# Kratzer–Fues potential: what are the rovibrational levels, and how many are there?

I am modelling a diatomic molecule with the Kratzer–Fues potential

$$V(r)=-D_e\left(\frac{2r_e}{r}-\frac{r_e^2}{r^2}\right).$$

I would like to find the levels $E(v,J)$ without splitting the motion into an oscillator and a rigid rotor, and then read off $\omega_e$, $\omega_ex_e$ and $\alpha_e$.

One thing confuses me. The term formula $\omega_e(v+\tfrac12)-\omega_ex_e(v+\tfrac12)^2$ has a maximum, which suggests a last bound level. But the potential has a Coulomb tail, which suggests infinitely many. Which is right? And if I use it for the ion pair Na⁺Cl⁻, how many levels lie below the crossing of the ionic curve with the covalent one?

---

## Answer

There are infinitely many bound levels for each $J$, and the maximum of the term formula comes from cutting off a series. A finite number of these levels lie below the crossing. The seven problems below derive these statements and end with the count for a model of NaCl.

**Premises and conventions.** Two nuclei with reduced mass $\mu=m_1m_2/(m_1+m_2)$ move nonrelativistically on the single potential curve $V(r)$. The electronic state carries no orbital or spin angular momentum, so $J=0,1,2,\dots$ is the angular momentum of the nuclear motion. The zero of energy is $V(\infty)$. All spectroscopic constants, $\omega_e$ included, are energies; values quoted in cm⁻¹ are these energies divided by $hc$. Define

$$B_e=\frac{\hbar^2}{2\mu r_e^2},\qquad g^2=\frac{D_e}{B_e},\qquad x=\frac{r}{r_e},$$

with $D_e>0$ and $g>0$.

### Problem 1. The radial equation

*Locate the minimum of $V$, and bring the radial equation into a form in which the repulsive core and the rotation enter through one parameter.*

**Solution.** Completing the square gives

$$V=-D_e+D_e\left(1-\frac{r_e}{r}\right)^2, \tag{1}$$

so the minimum lies at $r_e$ and has depth $D_e$. The potential is central, so we write $\psi=r^{-1}u(r)\,Y_{JM}(\theta,\phi)$ and obtain

$$-\frac{\hbar^2}{2\mu}\frac{d^2u}{dr^2}+\left[V(r)+\frac{\hbar^2J(J+1)}{2\mu r^2}\right]u=Eu .$$

A bound state has $u(0)=0$ and is square integrable. Changing to $x$ and dividing by $B_e$ gives

$$-\frac{d^2u}{dx^2}+\left[\frac{g^2+J(J+1)}{x^2}-\frac{2g^2}{x}\right]u=\frac{E}{B_e}\,u. \tag{2}$$

The core and the centrifugal term both vary as $1/x^2$. We combine them by defining

$$s=\sqrt{(J+\tfrac12)^2+g^2},\qquad s^2-\tfrac14=g^2+J(J+1).$$

For negative energies put $E=-B_e\kappa^2$ with $\kappa>0$. Then

$$\frac{d^2u}{dx^2}=\left[\frac{s^2-\tfrac14}{x^2}-\frac{2g^2}{x}+\kappa^2\right]u. \tag{3}$$

This is the radial equation of an attractive Coulomb potential, with the orbital quantum number replaced by $s-\tfrac12$, which need not be an integer.

### Problem 2. The spectrum

*Find the bound solutions of (3) and their energies.*

**Solution.** Near $x=0$ the two solutions behave as $x^{1/2+s}$ and $x^{1/2-s}$. Since $s>\tfrac12$, the second diverges, and the condition $u(0)=0$ removes it. At large $x$ a bound solution decays with the exponential factor $e^{-\kappa x}$. We therefore set

$$u=x^{s+1/2}e^{-\kappa x}f(z),\qquad z=2\kappa x .$$

On substitution in (3), the terms in $1/x^2$ and in $\kappa^2$ cancel. What remains is Kummer's equation,

$$z\frac{d^2f}{dz^2}+(2s+1-z)\frac{df}{dz}-af=0,\qquad a=s+\tfrac12-\frac{g^2}{\kappa}.$$

For the solution regular at the origin, $f=\sum_k c_kz^k$, comparison of equal powers gives

$$c_{k+1}=\frac{k+a}{(k+1)(k+2s+1)}\,c_k .$$

If the series does not terminate, the asymptotic form of Kummer's function makes $f$ grow as $z^{a-2s-1}e^{z}$. Then $u$ grows as a power of $x$ times $e^{+\kappa x}$ and cannot be normalised. So the series must terminate, which requires $a=-v$ with $v=0,1,2,\dots$ Solving for $\kappa$,

$$\kappa=\frac{g^2}{N},\qquad N=v+\tfrac12+s .$$

The polynomial is an associated Laguerre polynomial, and

$$u_{vJ}\propto x^{s+1/2}\,e^{-\kappa x}\,L_v^{(2s)}(2\kappa x).$$

It has $v$ zeros at positive $x$, which identifies $v$ as the vibrational quantum number. With $E=-B_e\kappa^2$ and $B_eg^4=D_eg^2$, the spectrum is

$$\boxed{E(v,J)=-\frac{D_e\,g^2}{\left[v+\tfrac12+\sqrt{(J+\tfrac12)^2+g^2}\,\right]^2}} \tag{4}$$

No expansion was made, so (4) holds under the stated premises for every $v$, $J$ and $g$. Each level comprises the $2J+1$ states of different $M$.

### Problem 3. The spectroscopic constants

*Put $w=v+\tfrac12$. For $w\ll g$ and $J+\tfrac12\ll g$, bring (4) into the form*

$$\begin{aligned}E={}&E_{00}+\omega_ew-\omega_ex_ew^2+\omega_ey_ew^3\\&+(B_e-\alpha_ew)J(J+1)-D_{\rm cd}[J(J+1)]^2+\dots\end{aligned}$$

*and find the constants to leading order in $1/g$. Here $D_{\rm cd}$ is the centrifugal distortion constant.*

**Solution.** Let $\eta=(J+\tfrac12)^2$. Dividing numerator and denominator of (4) by $g^2$ gives $E=-D_e(1+\delta)^{-2}$, where

$$\delta=\frac wg+\sqrt{1+\frac{\eta}{g^2}}-1=\frac wg+\frac{\eta}{2g^2}-\frac{\eta^2}{8g^4}+\dots$$

Insert this in $(1+\delta)^{-2}=1-2\delta+3\delta^2-4\delta^3+5\delta^4-\dots$ and collect powers of $1/g$:

$$\begin{aligned}(1+\delta)^{-2}={}&1-\frac{2w}{g}+\frac{3w^2-\eta}{g^2}+\frac{3w\eta-4w^3}{g^3}\\&+\frac{\eta^2-6w^2\eta+5w^4}{g^4}+\dots\end{aligned}$$

Multiplication by $-D_e=-B_eg^2$ yields

$$\begin{aligned}E={}&-D_e+2B_eg\,w+B_e(\eta-3w^2)+\frac{B_e}{g}(4w^3-3w\eta)\\&-\frac{B_e}{g^2}(\eta^2-6w^2\eta+5w^4)+\dots\end{aligned} \tag{5}$$

Now substitute $\eta=J(J+1)+\tfrac14$. In the term $B_e\eta$ the quarter gives the constant in $E_{00}\approx-D_e+B_e/4$. Since $\eta$ enters $\delta$ in the combination $\eta/g^2$, the quarter changes each of the other coefficients by a relative amount of order $g^{-2}$. To leading order, then,

$$\boxed{\omega_e=2\sqrt{D_eB_e},\qquad \omega_ex_e=3B_e,\qquad \alpha_e=\frac{6B_e^2}{\omega_e}} \tag{6}$$

where we used $\omega_e=2B_eg$ to rewrite $\alpha_e=3B_e/g$. The two remaining constants are

$$\omega_ey_e=\frac{4B_e}{g}=\frac{8B_e^2}{\omega_e},\qquad D_{\rm cd}=\frac{B_e}{g^2}=\frac{4B_e^3}{\omega_e^2}.$$

The first result in (6) also follows from the curvature of the well. Equation (1) gives the force constant $V''(r_e)=2D_e/r_e^2$, and $\hbar\sqrt{V''(r_e)/\mu}=2\sqrt{D_eB_e}$.

The spectrum contains two independent energies, $D_e$ and $B_e$. Once $\omega_e$ and $B_e$ are chosen, the depth, the anharmonicity and the vibration–rotation coupling are all fixed.

### Problem 4. The rotational constant at any $v$

*Define $B_v$ as the derivative of $E$ with respect to $J(J+1)$ at $J=0$. Find it without assuming $w\ll g$, and interpret the sign of $\alpha_e$.*

**Solution.** The solution of Problem 2 did not use that $J$ is an integer, so $J(J+1)$ may be treated as a continuous parameter. It enters (2) through the term $J(J+1)/x^2$. The Hellmann–Feynman theorem, applied to a normalised bound state, gives

$$\frac{\partial E}{\partial[J(J+1)]}=B_e\left\langle\frac{r_e^2}{r^2}\right\rangle .$$

On the other hand, $E=-D_eg^2/N^2$ and $\partial N/\partial[J(J+1)]=1/(2s)$. The same derivative is therefore $D_eg^2/(sN^3)$, and

$$\left\langle\frac{r_e^2}{r^2}\right\rangle=\frac{g^4}{sN^3}.$$

At $J=0$, with $s_0=\sqrt{g^2+\tfrac14}$, this becomes

$$B_v=\frac{B_e\,g^4}{s_0\,(w+s_0)^3}. \tag{7}$$

For $w\ll g$ we recover $B_v\approx B_e(1-3w/g)$, in agreement with (6). The constant $\alpha_e$ is positive because the mean of $1/r^2$, and with it the mean inverse moment of inertia, falls with each added vibrational quantum.

### Problem 5. Counting the levels

*(a) Show that each $J$ has infinitely many bound levels. (b) Explain the maximum of $G(v)=\omega_ew-\omega_ex_ew^2$. (c) Count the levels below a given energy $-\Delta$, where $0<\Delta<D_e$.*

**Solution.** (a) For every $v$ the function $u_{vJ}$ is a positive power of $x$ times a polynomial times a decaying exponential, so it is normalisable. Its energy (4) is negative. The spacing

$$E(v+1,J)-E(v,J)=D_eg^2\,\frac{2N+1}{N^2(N+1)^2}$$

is positive for every $v$ and tends to zero as $v\to\infty$. The levels thus form an infinite increasing sequence that accumulates at $E=0$.

To see the role of the tail, write it as $-C/r$ with $C=2D_er_e$. Then $D_eg^2=\mu C^2/(2\hbar^2)$, and

$$E=-\frac{\mu C^2}{2\hbar^2N^2}.$$

This is a Rydberg series. The tail sets its energy scale, while the core and the rotation shift $N$ by an amount independent of $v$.

(b) With the constants (6), $G$ has its maximum at

$$w=\frac{\omega_e}{2\omega_ex_e}=\frac g3,\qquad G_{\max}=\frac{\omega_e^2}{4\omega_ex_e}=\frac{D_e}{3}. \tag{8}$$

This point violates the premise $w\ll g$ under which the series was cut off. There the omitted cubic term $4B_ew^3/g$ equals $4D_e/27$, which is $4/9$ of the magnitude of the retained quadratic term. Reading the maximum of $G$ as the dissociation limit would give one third of the actual depth of this potential.

(c) By (4), the condition $E<-\Delta$ is equivalent to

$$N<N_\Delta,\qquad N_\Delta=g\sqrt{D_e/\Delta}.$$

Since $v$ starts at zero, the number of such levels at given $J$ is

$$n_J=\left\lceil N_\Delta-\tfrac12-\sqrt{(J+\tfrac12)^2+g^2}\,\right\rceil \tag{9}$$

when the enclosed expression is positive, and zero otherwise. The brackets denote rounding up to an integer. Provided $n_0>0$, the values of $J$ that have at least one such level are those with

$$J+\tfrac12<\sqrt{(N_\Delta-\tfrac12)^2-g^2}. \tag{10}$$

The count (9) is finite for each $\Delta>0$ and diverges as $\Delta^{-1/2}$ when $\Delta\to0$.

### Problem 6. An ion pair and its crossing

*Model the ionic state as two charges $\pm e$ with a repulsive $1/r^2$ core. Let the neutral atoms lie an energy $\Delta$ below the separated ions, with $0<\Delta<D_e$. Take the covalent curve to be flat at $-\Delta$ for $r>r_e$, and set the coupling between the two states to zero. Find $D_e$, $\omega_e$ and the crossing radius $r_c$. How does $\omega_e$ depend on the choice of core?*

**Solution.** The charges fix the tail, $C=e^2/(4\pi\varepsilon_0)$. Hence

$$D_e=\frac{C}{2r_e},\qquad g^2=\frac{\mu Cr_e}{\hbar^2},\qquad \omega_e=\hbar\sqrt{\frac{C}{\mu r_e^3}}. \tag{11}$$

Here $D_e$ is measured from the separated ions. Measured from the neutral atoms, the depth is $D_e-\Delta$.

For $-D_e<E<0$, equation (1) gives the outer solution of $V(r)=E$ as

$$r_+(E)=\frac{r_e}{1-\sqrt{1+E/D_e}}. \tag{12}$$

This is the outer classical turning point of a level with $J=0$. The curves cross where $V=-\Delta$, so

$$r_c=\frac{r_e}{1-\sqrt{1-\Delta/D_e}}. \tag{13}$$

We call a level *below the crossing* if $E<-\Delta$. For $r\ge r_c$ we have $V\ge-\Delta$, and the centrifugal term is not negative. The classically allowed region of such a level therefore lies inside $r_c$ for any $J$. The level also lacks the energy to separate into neutral atoms. Equation (9) counts these levels.

To find the dependence on the core, replace it by a power $r^{-p}$ with $p>1$, keeping $C$ and the position of the minimum:

$$U(r)=-\frac Cr+\frac{C\,r_e^{p-1}}{p\,r^p},\qquad U''(r_e)=\frac{(p-1)\,C}{r_e^3}.$$

The Kratzer–Fues potential is the case $p=2$. Another exponent multiplies $\omega_e$ in (11) by $\sqrt{p-1}$, so the choice $p=2$ is a premise of all the vibrational numbers that follow.

### Problem 7. NaCl below the ionic–covalent crossing

*Apply the model of Problem 6 to ²³Na³⁵Cl, with given masses 22.99 amu and 34.97 amu. Assume the round model parameters $r_e$ = 2.4 Å and $\Delta$ = 1.5 eV. Find the constants, the lowest intervals, the crossing radius and the number of levels below the crossing.*

**Solution.** The results rest on the two assumed parameters and on the $1/r^2$ core, so they are properties of this model of NaCl and not measured values of the molecule.

The reduced mass is 13.87 amu. Equation (11) gives $D_e$ = 3.00 eV and $g$ = 338.6. The constants of Problem 3 are:

| Constant | Value (cm⁻¹) |
|---|---|
| $B_e$ | 0.2110 |
| $\omega_e$ | 142.9 |
| $\omega_ex_e$ | 0.633 |
| $\alpha_e$ | 0.00187 |
| $D_{\rm cd}$ | 1.84 × 10⁻⁶ |

From (4), the lowest vibrational interval $E(1,0)-E(0,0)$ is 141.643 cm⁻¹, while the expansion gives $\omega_e-2\omega_ex_e$ = 141.635 cm⁻¹. The lowest rotational interval $E(0,1)-E(0,0)$ is 0.420113 cm⁻¹, while the expansion gives $2B_e-\alpha_e$ = 0.420117 cm⁻¹.

By (13) the curves cross at $r_c$ = 8.19 Å, at an energy $D_e-\Delta$ = 1.50 eV above the bottom of the well. The limiting value of $N$ is $N_\Delta$ = 478.9, so by (9) the last level below the crossing at $J=0$ has $v$ = 139.

The next table follows the $J=0$ levels up to that one, using (4), (7) and (12). Energies are measured from the bottom of the well.

| $v$ | $E+D_e$ (cm⁻¹) | $G(v)$ (cm⁻¹) | $B_v$ (cm⁻¹) | $r_+$ (Å) |
|---|---|---|---|---|
| 0 | 71 | 71 | 0.210 | 2.54 |
| 10 | 1434 | 1431 | 0.193 | 3.17 |
| 50 | 5873 | 5602 | 0.139 | 4.73 |
| 139 | 12059 | 7617 | 0.0750 | 8.16 |

By (8), the quadratic formula peaks at $w$ = 112.9, at 1.00 eV above the minimum. That is below the crossing, so $G(v)$ never reaches the energy at which the count has to be made. The spectrum (4) is still rising there: the step from the last level in the table to the first one above the crossing is 50.6 cm⁻¹.

How far up the well can the term formula be trusted? The plot compares $G(v)$ with the exact energies $E(v,0)+D_e$ from (4), for $D_e$ = 3.00 eV and $g$ = 338.6, with $v$ treated as continuous. The two agree at small $v$, but $G(v)$ turns over at 1.00 eV, while the exact levels pass the crossing at 1.50 eV just after $v$ = 139 and keep rising towards $D_e$, which lies above the range shown.

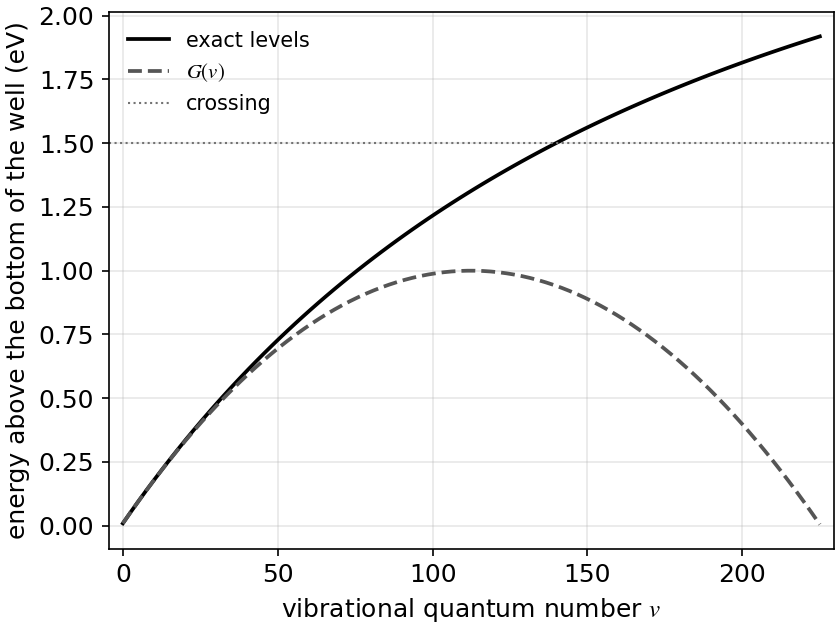

Of the infinitely many levels of the model's ionic curve, **140 levels with $J=0$ lie below the ionic–covalent crossing**. By (9) this number decreases in steps as $J$ grows, and by (10) the last level to remain below the crossing has $v=0$ and $J$ = 337.